## Appendix. Breakdown thickness set by arsenic accumulation during AsH₃-doped silicon growth

### Problem

A silicon layer is grown from the vapour at 650 °C and at a constant rate $R$, with arsine as the dopant gas. Arsenic segregates to the growing surface, where its areal density is $N_s$. The grown thickness is $h=Rt$, with $t$ measured from the start of doped growth. The surface is described by a model with the following premises.

1. The gas next to the surface is ideal and Maxwellian at the growth temperature $T$. The arsine partial pressure there, $p$, is constant.
2. Each impinging arsine molecule leaves one arsenic atom on the surface with a net probability $s$ that is independent of coverage. No separate desorption term is included.
3. The crystal being formed takes up arsenic at the volume concentration $n=N_s/d$, which defines the incorporation length $d$. Buried arsenic is immobile.
4. The coverage is laterally uniform, and $R$ and $d$ are independent of it.
5. Epitaxial growth breaks down when $N_s$ reaches a critical density $N_c$.

The values of $s$, $d$ and $N_c$ are assumed for this temperature, so all numerical results are those of the model.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 923.15 K | given |
| Growth rate $R$ | 0.2 nm/s | given |
| Arsine partial pressure $p$ | 5 × 10⁻⁴ Pa | given |
| Mass of an arsine molecule $m$ | 78 amu | given |
| Net sticking probability $s$ | 0.001 | assumed |
| Incorporation length $d$ | 200 nm | assumed |
| Critical density $N_c$ | 2 × 10¹⁴ cm⁻² | assumed |

**(a)** Find the net arsenic arrival flux $J$ and the coverage $N_s(h)$ on an initially clean surface.

**(b)** Derive the condition for breakdown and the breakdown thickness $h_b$, and evaluate $h_b$.

**(c)** Find how the arsenic is divided between surface and crystal at breakdown.

**(d)** Find the pressures, or alternatively the growth rates, that allow a layer of thickness $H$ = 300 nm, and those that allow any thickness.

**(e)** Find $h_b$ for an initial coverage $N_i$ = 10¹⁴ cm⁻². Then choose the initial coverage and the pressure that give a uniform concentration $n_u$ = 8 × 10¹⁸ cm⁻³.

### Solution

**(a) Arrival flux and coverage.** The arsine number density is $p/k_BT$. Weighting it with the Maxwell distribution of the velocity component $v$ directed towards the surface gives the impingement flux

$$
\Phi=\frac{p}{k_BT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi mk_BT}},\qquad J=s\Phi . \tag{1}
$$

Here $\sqrt{2\pi mk_BT}$ = 1.02 × 10⁻²² kg m s⁻¹. Since 1 Pa = 1 kg m⁻¹ s⁻², the quotient is a number per area and time:

$\Phi$ = (5 × 10⁻⁴ Pa)/(1.02 × 10⁻²² kg m s⁻¹) = 4.91 × 10¹⁸ m⁻² s⁻¹.

The net arrival flux is therefore $J$ = 4.91 × 10¹¹ cm⁻² s⁻¹.

In a time $\mathrm{d}t$ a unit area of surface gains $J\,\mathrm{d}t$ atoms. It loses the $nR\,\mathrm{d}t$ atoms that are buried in the newly grown slice. With premise 3 and $\mathrm{d}h=R\,\mathrm{d}t$, the balance is

$$
\frac{\mathrm{d}N_s}{\mathrm{d}t}=J-\frac{R N_s}{d},\qquad\text{or}\qquad \frac{\mathrm{d}N_s}{\mathrm{d}h}=\frac{J}{R}-\frac{N_s}{d}. \tag{2}
$$

Multiplication by $e^{h/d}$ turns this into $\mathrm{d}(N_se^{h/d})/\mathrm{d}h=(J/R)\,e^{h/d}$. Integration from $N_s(0)=N_i$ gives

$$
N_s(h)=N_\infty+(N_i-N_\infty)\,e^{-h/d},\qquad N_\infty=\frac{Jd}{R}. \tag{3}
$$

For a clean starting surface, $N_i=0$ and

$$
N_s(h)=\frac{Jd}{R}\left(1-e^{-h/d}\right). \tag{4}
$$

The coverage rises monotonically towards $N_\infty$, at which burial balances arrival. The concentration in that steady state would be

$n_\infty=J/R$ = (4.91 × 10¹¹ cm⁻² s⁻¹)/(2.00 × 10⁻⁸ cm s⁻¹) = 2.45 × 10¹⁹ cm⁻³,

and the corresponding coverage would be

$N_\infty=n_\infty d$ = (2.45 × 10¹⁹ cm⁻³)(2.00 × 10⁻⁵ cm) = 4.91 × 10¹⁴ cm⁻².

**(b) Breakdown thickness.** Define the dimensionless ratio

$$
x=\frac{N_c}{N_\infty}=\frac{N_cR}{Jd}.
$$

By Eq. (4), the condition $N_s=N_c$ reads $1-e^{-h/d}=x$. The left side is below 1 at every finite thickness. Breakdown therefore does not occur if $x\ge1$, that is, if $Jd/R\le N_c$. For $x<1$ there is a single solution,

$$
h_b=-d\,\ln\!\left(1-\frac{N_cR}{Jd}\right). \tag{5}
$$

The data give $x$ = (2 × 10¹⁴ cm⁻²)/(4.91 × 10¹⁴ cm⁻²) = 0.407, which is below 1. The layer breaks down at

$h_b$ = −(200 nm) ln(1 − 0.407) = **105 nm**,

after a growth time $t_b=h_b/R$ = 523 s.

If no arsenic were buried, the coverage would be $Jh/R$ and would reach $N_c$ at $h_0=N_cR/J=xd$. Expanding the logarithm in Eq. (5) for $0<x<1$ gives

$$
h_b=h_0\left(1+\frac{x}{2}+\frac{x^2}{3}+\dots\right). \tag{6}
$$

Every term is positive, so $h_0$ is a lower bound on $h_b$. This bound is independent of $d$, and $h_b$ approaches it as $d\to\infty$. Here $h_0$ = 81.5 nm, and burial extends the epitaxial thickness by the factor $h_b/h_0$ = 1.28.

**(c) Arsenic inventory.** Because buried arsenic is immobile, the concentration at height $z$ above the starting surface is $n(z)=N_s(z)/d$. The buried amount per unit area is

$$
Q(h)=\int_0^h\frac{N_s(z)}{d}\,\mathrm{d}z=\frac{J}{R}\left[h-d\left(1-e^{-h/d}\right)\right]=\frac{Jh}{R}-N_s(h). \tag{7}
$$

The buried and surface amounts thus add up to the amount delivered, $Jt$. At breakdown the delivered amount is

$Jt_b$ = (4.91 × 10¹¹ cm⁻² s⁻¹)(523 s) = 2.57 × 10¹⁴ cm⁻².

The fraction on the surface is $N_c/(Jt_b)=h_0/h_b$, or 77.9 %. The remainder, $Q(h_b)$ = 5.69 × 10¹³ cm⁻², lies in the crystal and corresponds to a mean concentration $Q(h_b)/h_b$ = 5.43 × 10¹⁸ cm⁻³.

The profile rises from zero at the starting surface to

$n_c=N_c/d$ = (2 × 10¹⁴ cm⁻²)/(2.00 × 10⁻⁵ cm) = 1.00 × 10¹⁹ cm⁻³

at $h_b$. Since $N_s<N_c$ before breakdown, $n_c$ bounds the concentration in the epitaxial layer at any arsine pressure. A higher pressure brings the layer to this bound at a smaller thickness.

**(d) Process window.** At fixed $R$, Eq. (1) makes $x$ inversely proportional to $p$, so $x=p_*/p$ with

$$
p_*=\frac{N_cR\,\sqrt{2\pi mk_BT}}{s\,d}. \tag{8}
$$

Any thickness can be grown for $p\le p_*$ = 2.04 × 10⁻⁴ Pa. A layer of finite thickness $H$ requires the weaker condition $N_s(H)<N_c$, which by Eq. (4) is

$$
p<p_H=\frac{p_*}{1-e^{-H/d}}. \tag{9}
$$

For $H$ = 300 nm the denominator is 0.777, so $p_H$ = **2.62 × 10⁻⁴ Pa**. The stated pressure exceeds this limit by the factor 1.91. The table evaluates Eq. (5) on both sides of $p_*$; $h_b$ diverges logarithmically as $p$ approaches $p_*$ from above.

| $p$ (Pa) | $x$ | $h_0$ (nm) | $h_b$ (nm) |
|---|---|---|---|
| 1.5 × 10⁻⁴ | 1.36 | 272 | no breakdown |
| 2.5 × 10⁻⁴ | 0.815 | 163 | 337 |
| 5.0 × 10⁻⁴ | 0.407 | 81.5 | 105 |
| 0.0010 | 0.204 | 40.7 | 45.6 |
| 0.0020 | 0.102 | 20.4 | 21.5 |

Alternatively, the pressure can be kept and the growth rate raised, on the further premise that $s$, $d$ and $N_c$ do not change with $R$. The thickness $H$ then requires

$R>(Jd/N_c)\left(1-e^{-H/d}\right)$ = 0.381 nm/s,

and any thickness can be grown for $R\ge Jd/N_c$ = 0.491 nm/s. The two remedies are equivalent, because Eq. (4) contains $J$ and $R$ through their ratio.

The arsine pressure $p$ is varied in the figure, which shows $h_b$ and its lower bound $h_0$ at $R$ = 0.2 nm/s and 650 °C, with the assumed $s$, $d$ and $N_c$ held fixed. At high pressure burial matters little and $h_b$ lies close to $h_0$, but it rises steeply above this bound as $p$ falls towards $p_*$ = 2.04 × 10⁻⁴ Pa, just below the plotted range. It crosses the required thickness $H$ = 300 nm at $p_H$ = 2.62 × 10⁻⁴ Pa, so only lower pressures allow the full layer to be grown.

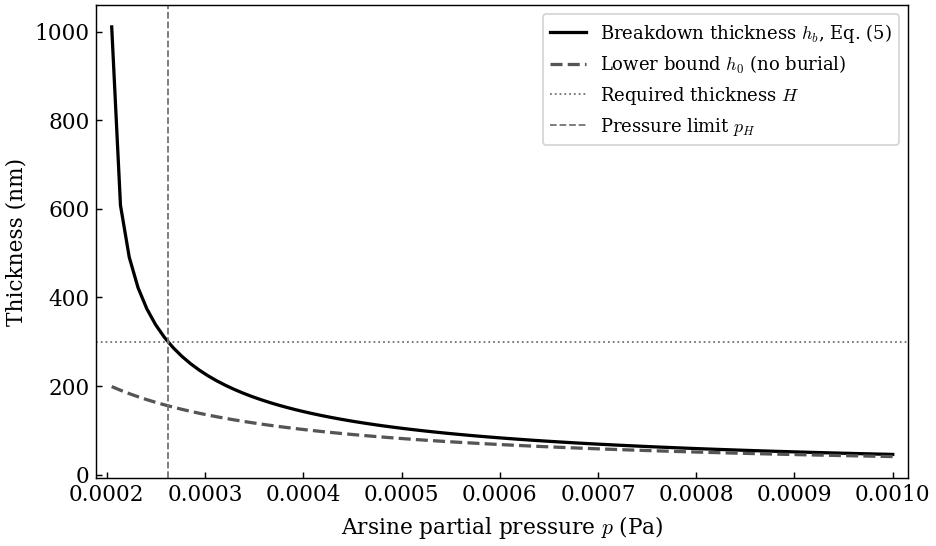

**(e) Initially covered surface.** For $N_i<N_c<N_\infty$, setting $N_s=N_c$ in Eq. (3) gives

$$
h_b=d\,\ln\frac{N_\infty-N_i}{N_\infty-N_c}. \tag{10}
$$

With $N_i$ = 10¹⁴ cm⁻² the breakdown thickness falls to **59.1 nm**. The loss of 45.6 nm equals $-d\ln(1-N_i/N_\infty)$, the thickness over which a clean surface would have collected $N_i$.

Equation (3) is independent of $h$ when $N_i=N_\infty$. A uniform concentration $n_u$ therefore requires $N_i=n_ud$ and $J=n_uR$. The initial coverage must be

$N_i$ = (8 × 10¹⁸ cm⁻³)(2.00 × 10⁻⁵ cm) = 1.60 × 10¹⁴ cm⁻²,

and the pressure must be

$p=n_uR\sqrt{2\pi mk_BT}/s$ = 1.63 × 10⁻⁴ Pa.

This coverage is below $N_c$ and stays constant during growth, so the model layer is uniformly doped and does not break down at any thickness.